\section*{T1 and T2 conditions: a wrong attempt and its repair}

\paragraph{Conventions.}
Take $M$ orthonormal spin orbitals, with $\{a_i,a_j^\dagger\}=\delta_{ij}$, $\{a_i,a_j\}=0$ and $n_i=a_i^\dagger a_i$. Averages refer to a normalised state $\Psi$ of $N\ge2$ electrons. The one- and two-particle reduced density matrices (RDMs) are
\begin{equation}
\gamma^i_k=\langle a_i^\dagger a_k\rangle,\qquad
\Gamma^{ij}_{kl}=\langle a_i^\dagger a_j^\dagger a_l a_k\rangle,\qquad
\sum_j\Gamma^{ij}_{kj}=(N-1)\gamma^i_k .
\label{rdm}
\end{equation}
For distinct indices, $\langle n_in_j\rangle=\Gamma^{ij}_{ij}$, and $\langle n_in_jn_k\rangle$ is a diagonal element of the 3-RDM. Goal: inequalities on $\Gamma$ alone from operators $C$ cubic in $a$ and $a^\dagger$.

\paragraph{The attempt (wrong).}
Both $\langle C^\dagger C\rangle$ and $\langle CC^\dagger\rangle$ are squared norms, hence nonnegative, but each contains the 3-RDM. Hoping to cancel it by subtraction, posit
\begin{equation}
W=\langle CC^\dagger-C^\dagger C\rangle\ge0\qquad\text{(wrong)}.
\label{bad}
\end{equation}
Choose $C_1=a_ia_ja_k$ and $C_2=a_k^\dagger a_ia_j$, with $i,j,k$ distinct. The anticommutation rules give, correctly,
\begin{align}
C_1^\dagger C_1&=n_in_jn_k, & C_1C_1^\dagger&=(1-n_i)(1-n_j)(1-n_k),\label{p1}\\
C_2^\dagger C_2&=n_in_j(1-n_k), & C_2C_2^\dagger&=(1-n_i)(1-n_j)\,n_k.\label{p2}
\end{align}
Insertion in \eqref{bad} yields the wrong conditions
\begin{align}
W_1={}&1-\langle n_i\rangle-\langle n_j\rangle-\langle n_k\rangle
+\langle n_in_j\rangle+\langle n_in_k\rangle+\langle n_jn_k\rangle\nonumber\\
&-2\langle n_in_jn_k\rangle\ge0\qquad\text{(wrong)},\label{w1}\\
W_2={}&\langle n_k\rangle-\langle n_in_k\rangle-\langle n_jn_k\rangle-\langle n_in_j\rangle\nonumber\\
&+2\langle n_in_jn_k\rangle\ge0\qquad\text{(wrong)}.\label{w2}
\end{align}

\paragraph{The symptom.}
The 3-RDM has doubled instead of cancelling. Moreover, legitimate states fail: a determinant with $i,j,k$ occupied has $W_1=-1$, and one with $i,j$ occupied and $k$ empty has $W_2=-1$.

\paragraph{The faulty line.}
It is \eqref{bad}. Moving a string of $r$ fermion operators through a string of $s$ gives the sign $(-1)^{rs}$, plus shorter strings from contractions. A commutator therefore removes the longest string when $rs$ is even. Here $r=s=3$: the sign is negative, and the commutator doubles that string. Subtraction also loses positivity, since a difference of nonnegative numbers can have either sign.

\paragraph{The mended derivation.}
Add the two norms:
\begin{equation}
\langle C^\dagger C+CC^\dagger\rangle=\|C\Psi\|^2+\|C^\dagger\Psi\|^2\ge0 .
\label{good}
\end{equation}
Let $A=x_1x_2x_3$ and $B=y_1y_2y_3$, each factor a creator or an annihilator. Expanding the right-hand sides verifies
\begin{align}
\{A,B\}&=x_1x_2\{x_3,B\}-x_1\{x_2,B\}x_3+\{x_1,B\}x_2x_3,\\
\{x,B\}&=\{x,y_1\}\,y_2y_3-\{x,y_2\}\,y_1y_3+\{x,y_3\}\,y_1y_2 .
\end{align}
Each $\{x,y_q\}$ is a number, so the terms of $\{A,B\}$ have at most four operators: the three-body part cancels.

Now set $C=\sum_\mu c_\mu C_\mu$, with $\mu$ running over the index triples of one operator type. Since \eqref{good} holds for arbitrary complex $c_\mu$, the matrices
\begin{align}
(T_1)_{ijk,lmn}&=\langle\{(a_ia_ja_k)^\dagger,\;a_la_ma_n\}\rangle,\\
(T_2)_{ijk,lmn}&=\langle\{(a_k^\dagger a_ia_j)^\dagger,\;a_n^\dagger a_la_m\}\rangle
\end{align}
are positive semidefinite. These are the T1 and T2 conditions. The anticommutators conserve particle number, so normal ordering leaves a constant, $\gamma$ and $\Gamma$. By \eqref{rdm}, $\Gamma$ fixes $\gamma$. Both are thus necessary conditions on the 2-RDM alone.

Adding the products in \eqref{p1} and in \eqref{p2} gives the diagonal elements for distinct indices:
\begin{align}
t_1&=1-\langle n_i\rangle-\langle n_j\rangle-\langle n_k\rangle
+\langle n_in_j\rangle+\langle n_in_k\rangle+\langle n_jn_k\rangle\ge0,\\
t_2&=\langle n_k\rangle-\langle n_in_k\rangle-\langle n_jn_k\rangle+\langle n_in_j\rangle\ge0 .
\end{align}
For either type the error of the attempt is
\begin{equation}
W-t=-2\langle C^\dagger C\rangle .
\end{equation}

\paragraph{Size of the error in C$_2$.}
With the $1s$ cores frozen, the valence space holds $N=8$ electrons in $M=16$ spin orbitals, built from $2\sigma_g$, $2\sigma_u$, $3\sigma_g$, $3\sigma_u$ and the pairs $1\pi_u$, $1\pi_g$. Assume the model state
\begin{equation}
\Psi=\sqrt{w_0}\,\Phi_0-\sqrt{w_\sigma}\,\Phi_\sigma-\sqrt{w_\pi}\,(\Phi_x+\Phi_y),
\qquad \Phi_0=|2\sigma_g^2\,2\sigma_u^2\,1\pi_u^4| .
\end{equation}
Here $\Phi_\sigma$ is the pair excitation $2\sigma_u^2\to3\sigma_g^2$, and $\Phi_x$, $\Phi_y$ are the pair excitations $1\pi_u^2\to1\pi_g^2$ within the $x$ and $y$ components. The assumed weights are $w_\sigma=0.2$ and $w_\pi=0.05$, so $w_0=1-w_\sigma-2w_\pi=0.70$. The tabulated numbers belong to this model.

Any two of these determinants differ in at least two spin orbitals, so $\gamma$ is diagonal and the orbitals are natural orbitals. The products \eqref{p1} and \eqref{p2} project on occupation patterns, so their averages are sums of weights. Write $u=2\sigma_u$, $g=3\sigma_g$, $\pi=1\pi_{ux}$ for spin up, with a bar for spin down.

\begin{center}
\begin{tabular}{llccrrr}
\hline
Type & $i,j,k$ & $\langle C^\dagger C\rangle$ & $\langle CC^\dagger\rangle$ & $t$ & $W$ & $W-t$\\
\hline
T1 & $u,\bar u,\pi$ & $w_0+w_\pi$ & $0$ & $0.75$ & $-0.75$ & $-1.50$\\
T1 & $g,\bar g,\pi$ & $w_\sigma$ & $w_\pi$ & $0.25$ & $-0.15$ & $-0.40$\\
T2 & $u,\bar u,g$ & $1-w_\sigma$ & $w_\sigma$ & $1.00$ & $-0.60$ & $-1.60$\\
T2 & $g,\bar g,u$ & $w_\sigma$ & $1-w_\sigma$ & $1.00$ & $0.60$ & $-0.40$\\
\hline
\end{tabular}
\end{center}

All four $t$ are positive. The first three $W$ are negative and would reject a valid wavefunction.

The failure extends beyond these weights. A determinant with $i$ occupied has $N-1$ other electrons; one with $i$ empty has $M-N-1$ other holes. Summing over pairs $j<k$ distinct from $i$ gives, for any state in this active space,
\begin{equation}
\sum_{j<k}W_1=\binom{M-N-1}{2}\bigl(1-\langle n_i\rangle\bigr)-\binom{N-1}{2}\langle n_i\rangle
=21\,\bigl(1-2\langle n_i\rangle\bigr).
\end{equation}
For $t_1$ the two terms add, giving $21$ at any occupation. In the model $\langle n_u\rangle=0.80$, and the wrong sum is $-12.6$.

Thus \eqref{w1} would demand $\langle n_i\rangle\le1/2$ for every $i$. Since $\sum_i\langle n_i\rangle=M/2$, it would exclude every valence state of C$_2$ with any natural spin-orbital occupation different from $1/2$.

The wrong sum $\sum_{j<k}W_1$ falls through zero at $\langle n_i\rangle=1/2$, while the correct sum $\sum_{j<k}t_1$ stays at 21, as the plot of both against the occupation shows for $N=8$ and $M=16$. The gap between the lines is the doubled three-body term, which vanishes only for an empty spin orbital. At the marked model occupation $\langle n_u\rangle=0.80$ it has already pulled the wrong sum down to $-12.6$.

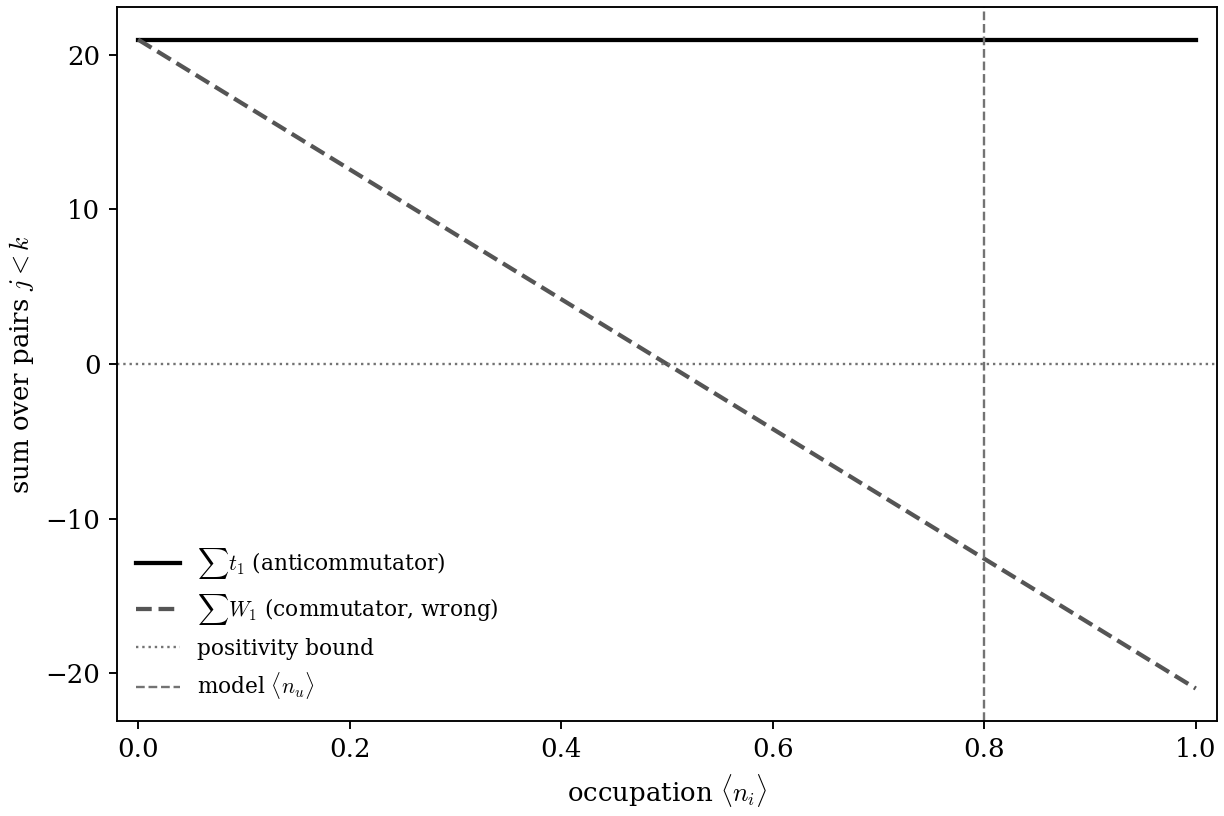

